Dear colleague,

The 6p3/2 nd series of the lead atom converges to the upper of two limits of the ion. Its members above the lower limit, 6p1/2, can decay into the continuum of that lower limit. The eight problems below derive the line shape and the widths of such a series, and end with numbers you can lay beside a scan.

The premises are these. Channel 1 has the core in 6p1/2 and an electron that can escape, so it is open. Channel 2 has the core in 6p3/2 and a d electron that cannot escape, so it is closed. I keep these two channels alone, which makes everything below a two-channel model of lead. Outside the core the electron moves in the Coulomb field of a charge Zc, in units of the elementary charge, and the nucleus is taken as infinitely heavy. Eh is the Hartree energy.

The limits are I₁ (core 6p1/2) and I₂ (core 6p3/2), and up to Problem 5 the energy E lies between them. I measure it by the effective quantum number ν > 0 of the closed channel:

E = I₂ − Zc² Eh/(2ν²).

In each channel the Coulomb field has two radial solutions, f and g. At large distance in the open channel f goes as sin x and g as −cos x, where x is the Coulomb phase at that distance; a common energy-normalising factor is left out. In the closed channel both contain the same exponentially growing function, f with the coefficient sin πν and g with −cos πν. The quantum defect μ, the coupling R and the dipole constants introduced below are real and do not vary with energy.

PROBLEM 1. The series without coupling

Suppose the core forces the closed channel to have the radial wave F = f cos πμ − g sin πμ. Find the levels and their spacing. Find also the growing parts of F and of its partner G = f sin πμ + g cos πμ.

Solution. The growing part of F has the coefficient

sin πν cos πμ + cos πν sin πμ = sin θ, with θ = π(ν + μ).

The growing part of G has the coefficient

sin πν sin πμ − cos πν cos πμ = −cos θ.

A bound level needs a wave without a growing part, so sin θ = 0. The levels are therefore

ν_n = n − μ, with n an integer and ν_n > 0.

Differentiating the energy gives

dE/dν = Zc² Eh/ν³.

This is the energy per unit of ν, and it sets the local spacing of the series, since neighbouring levels differ by one in ν.

The same rotation in the open channel, with that channel's own phase shift, turns sin x and −cos x into a sine and a minus cosine of a shifted argument. I include that shift in x from here on. Then F₁ goes as sin x and G₁ as −cos x.

PROBLEM 2. Switching on the coupling

Let φ₁ and φ₂ be the two core states, each combined with the angular and spin parts of the outer electron. Outside the core the two independent solutions that the core permits are

ψ₁ = φ₁F₁ − R φ₂G₂,
ψ₂ = φ₂F₂ − R φ₁G₁.

The rotation of Problem 1 has been chosen so that no term φ₁G₁ is left in ψ₁ and no term φ₂G₂ in ψ₂. What remains is the single number R ≠ 0, the phase-shifted coupling. Find the combination A₁ψ₁ + A₂ψ₂ that stays finite at large distance and has unit amplitude in the open channel.

Solution. In channel 2 the combination is A₂F₂ − R A₁G₂. By Problem 1 its growing part has the coefficient A₂ sin θ + R A₁ cos θ, which must vanish. With t = tan θ this reads

t A₂ = −R A₁.

In channel 1 the combination is A₁F₁ − R A₂G₁, which goes as

A₁ sin x + R A₂ cos x.

It has to equal sin(x + δ), so that A₁ = cos δ and R A₂ = sin δ. Unit amplitude therefore means

A₁² + R²A₂² = 1.

The two conditions together give

A₁² = t²/(t² + R⁴),
A₂² = R²/(t² + R⁴),
tan δ = R A₂/A₁ = −R²/t.

One combination of energy and coupling governs the phase. Define

ε = tan π(ν + μ)/R².

Then tan δ = −1/ε. Since ν rises with E, ε rises with E through each level ν_n, where it is zero.

PROBLEM 3. How much closed channel is in the continuum

Write the closed-channel wave as Z₂ times the decaying function F₂ cos θ + G₂ sin θ. Find Z₂², show that it is a density of states per unit of ν, and find its average over one unit of ν.

Solution. Since −R A₁ = t A₂, the closed-channel wave is A₂(F₂ + tG₂). This equals Z₂(F₂ cos θ + G₂ sin θ) if Z₂ = A₂/cos θ. With 1/cos²θ = 1 + t²,

Z₂² = R²(1 + tan²θ)/(R⁴ + tan²θ).

To see what it counts, enclose the atom in a sphere so large that the closed-channel wave has died out at its surface, and let the open-channel wave vanish there. Then x + δ = mπ with x taken at the surface and m an integer that numbers the levels. The number of levels per unit of ν is

dm/dν = (1/π) dx/dν + (1/π) dδ/dν.

The first term is the open channel by itself. The second is what the closed channel adds. From tan δ = −R²/t, followed continuously,

dδ/dθ = R²(1 + t²)/(R⁴ + t²) = Z₂².

Because dθ = π dν, the added density (1/π) dδ/dν is Z₂² itself.

For the average, let θ run from −π/2 to π/2, which is one unit of ν. With dt = (1 + t²) dθ,

(1/π) ∫ Z₂² dθ = (1/π) ∫ R² dt/(R⁴ + t²) = 1,

where t runs from −∞ to ∞. The coupling spreads each closed-channel level over the continuum and neither creates nor removes any. At θ = 0 the density is 1/R², and midway between two levels, at θ = π/2, it is R².

PROBLEM 4. The line profile

Light excites the atom from a compact initial state. Let d₁ ≠ 0 and d₂ be the dipole amplitudes to ψ₁ and ψ₂, and let the cross-section be σ = C D², where D is the dipole amplitude to the state of Problem 2 and C is constant over the range considered. Find σ as a function of ε.

Solution. The amplitude is D = A₁d₁ + A₂d₂. Inserting A₂ = −R A₁/t gives

D = A₁(d₁ − R d₂/t).

Squaring, with A₁² from Problem 2,

D² = (t d₁ − R d₂)²/(t² + R⁴).

Now put t = R²ε and divide numerator and denominator by R⁴:

D² = (ε d₁ − d₂/R)²/(1 + ε²).

With σ₀ = C d₁² and q = −d₂/(R d₁) this is the Fano profile

σ = σ₀ (q + ε)²/(1 + ε²).

No approximation for small R has entered. Since ε contains the tangent, one formula with one q describes every member of the series and the gaps between them.

For q > 0 the cross-section vanishes at ε = −q, on the low-energy side of the level. It has its maximum at ε = 1/q, on the high-energy side, with the value σ₀(1 + q²). For q < 0 the two sides change places.

PROBLEM 5. The width law

Define the width Γ_n as the full width at half maximum, in energy, of the factor 1/(1 + ε²) around ν_n. Find it for small R.

Solution. The factor falls to one half at ε = ±1, that is at tan π(ν − ν_n) = ±R². The two half-height points are

ν = ν_n ± w, with w = (1/π) arctan R².

In energy they are separated by

(Zc² Eh/2) [1/(ν_n − w)² − 1/(ν_n + w)²].

For small R the arctangent becomes R², so the width in ν is 2w = 2R²/π. Multiplying by dE/dν at the level gives

Γ_n = 2 R² Zc² Eh/(π ν_n³).

In atomic units, where Eh = 1, this is 2R²Zc²/(πν_n³). Since the spacing scale dE/dν carries the same factor 1/ν³, the width takes up the fraction 2R²/π of it for every n. If you multiply your fitted widths by ν_n³, the model predicts a constant, and that constant gives R².

PROBLEM 6. What an unresolved series looks like

Average σ over one unit of ν. Compare the result with the cross-section just above I₂, where both channels are open, if R, d₁, d₂ and C keep their values across the limit.

Solution. Split the profile as

(q + ε)²/(1 + ε²) = 1 + (q² − 1)/(1 + ε²) + 2qε/(1 + ε²).

The last term is odd in θ and averages to zero. The average of 1/(1 + ε²) is

(1/π) ∫ R⁴ dt/[(1 + t²)(R⁴ + t²)] = R²/(1 + R²),

by partial fractions for R² ≠ 1 and by continuity at R² = 1. Therefore

mean σ = σ₀ (1 + q²R²)/(1 + R²).

Since q²R² = d₂²/d₁², this is C(d₁² + d₂²)/(1 + R²).

Above I₂ there is no growing part to remove, so two independent final states exist at each energy. Take A₁ = A₂ = cos δ₊/√2 for one and A₁ = −A₂ = cos δ₋/√2 for the other, with tan δ₊ = R and tan δ₋ = −R. In each state both channels then carry the same phase shift, and the squared amplitudes of the two channels add up to one. Both values of cos²δ are 1/(1 + R²), and the two cross-sections add up to

C [(d₁ + d₂)²/2 + (d₁ − d₂)²/2]/(1 + R²) = C(d₁² + d₂²)/(1 + R²).

This is the average found below the limit. A scan averaged over whole units of ν therefore shows no step at I₂ in this model.

PROBLEM 7. Lead: positions and widths

For the 6p3/2 nd series take Zc = 1, an assumed splitting I₂ − I₁ = 1.7 eV, an assumed quantum defect μ = 3.2 and an assumed coupling R = 0.35. Which values of ν lie above the 6p1/2 limit, and what are the positions and widths of the members n = 8, 10, 15 and 20?

Solution. The energy above the lower limit is

E − I₁ = (I₂ − I₁) − Zc² Eh/(2ν²).

It is positive for ν > √[Zc² Eh/(2(I₂ − I₁))] = 2.83. The member n = 7 has ν = 3.80, so it and all higher members can autoionise in the model. The positions (at ε = 0) and the widths from the law of Problem 5 are:

8d: ν = 4.80, E − I₁ = 1.109 eV, Γ = 19.2 meV
10d: ν = 6.80, E − I₁ = 1.406 eV, Γ = 6.75 meV
15d: ν = 11.8, E − I₁ = 1.602 eV, Γ = 1.29 meV
20d: ν = 16.8, E − I₁ = 1.652 eV, Γ = 0.448 meV

Each width is the fraction 2R²/π = 0.0780 of the local spacing scale dE/dν. For the 10d member the separation of the half-height points, without the small-R step, is 6.72 meV. The law exceeds it by 0.49 percent.

The closed-channel density of Problem 3 is 1/R² = 8.16 on a level and R² = 0.122 midway between levels, per unit of ν. These numbers belong to the model, since they rest on the assumed splitting, quantum defect and coupling.

PROBLEM 8. Lead: the shape of one line and the end of the resolved series

Add an assumed profile parameter q = 2. Where are the zero and the maximum of the 10d line? Up to which n is the width at least as large as the resolution of an instrument with a full width of 0.1 meV? What does the averaged series look like?

Solution. The zero at ε = −q and the maximum at ε = 1/q lie at

ν_zero = ν_n − (1/π) arctan(qR²),
ν_max = ν_n + (1/π) arctan(R²/q).

Inserted into the energy formula, they put the zero 6.73 meV below the level and the maximum 1.68 meV above it. The maximum reaches σ₀(1 + q²) = 5 σ₀. The energy to enter as the level in a fit is the one at ε = 0, which lies between these two marks and coincides with neither.

The cross-section climbs steeply from its zero below the level to its maximum just above it, then falls more gradually on the high-energy side. The curve is σ/σ₀ for the 10d line against the energy measured from the level, with Zc = 1, μ = 3.2, R = 0.35 and q = 2 held fixed. The vertical line marks the level itself, at ε = 0, on the rising flank.

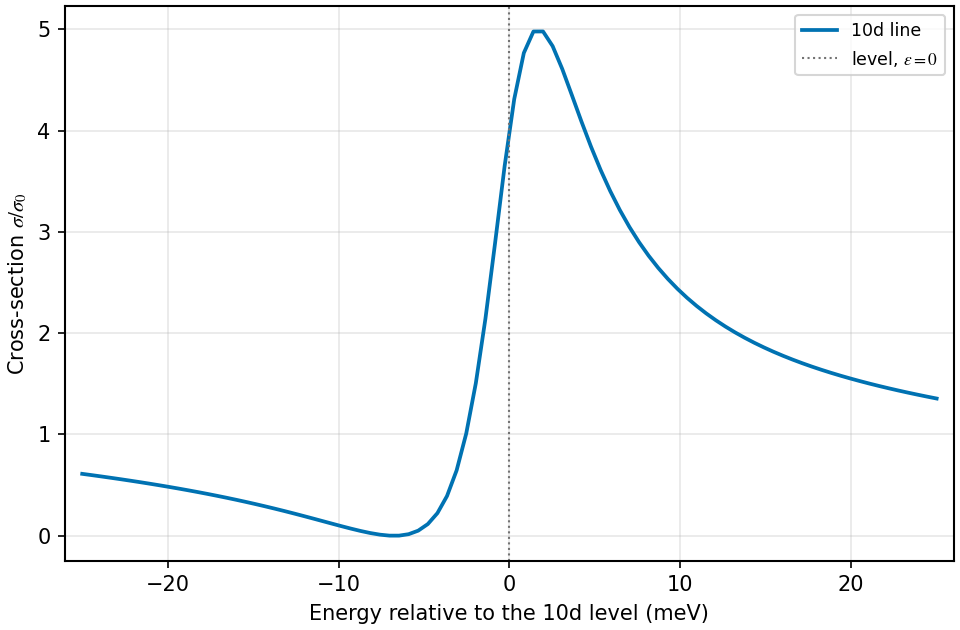

For the resolution, set Γ_n equal to the instrumental width Γ_res and solve for ν:

ν_res = [2R²Zc² Eh/(πΓ_res)]^(1/3) = 27.7.

Widths fall with rising n, so the last member that meets the condition has the largest integer n not above ν_res + μ, which is n = 30. Because of the cube root, an instrument eight times sharper doubles ν_res.

Averaged over one unit of ν, the cross-section is σ₀(1 + q²R²)/(1 + R²) = 1.33 σ₀. By Problem 6 you would find the same value directly above the 6p3/2 limit, provided that the coupling and the dipole amplitudes keep their values across it.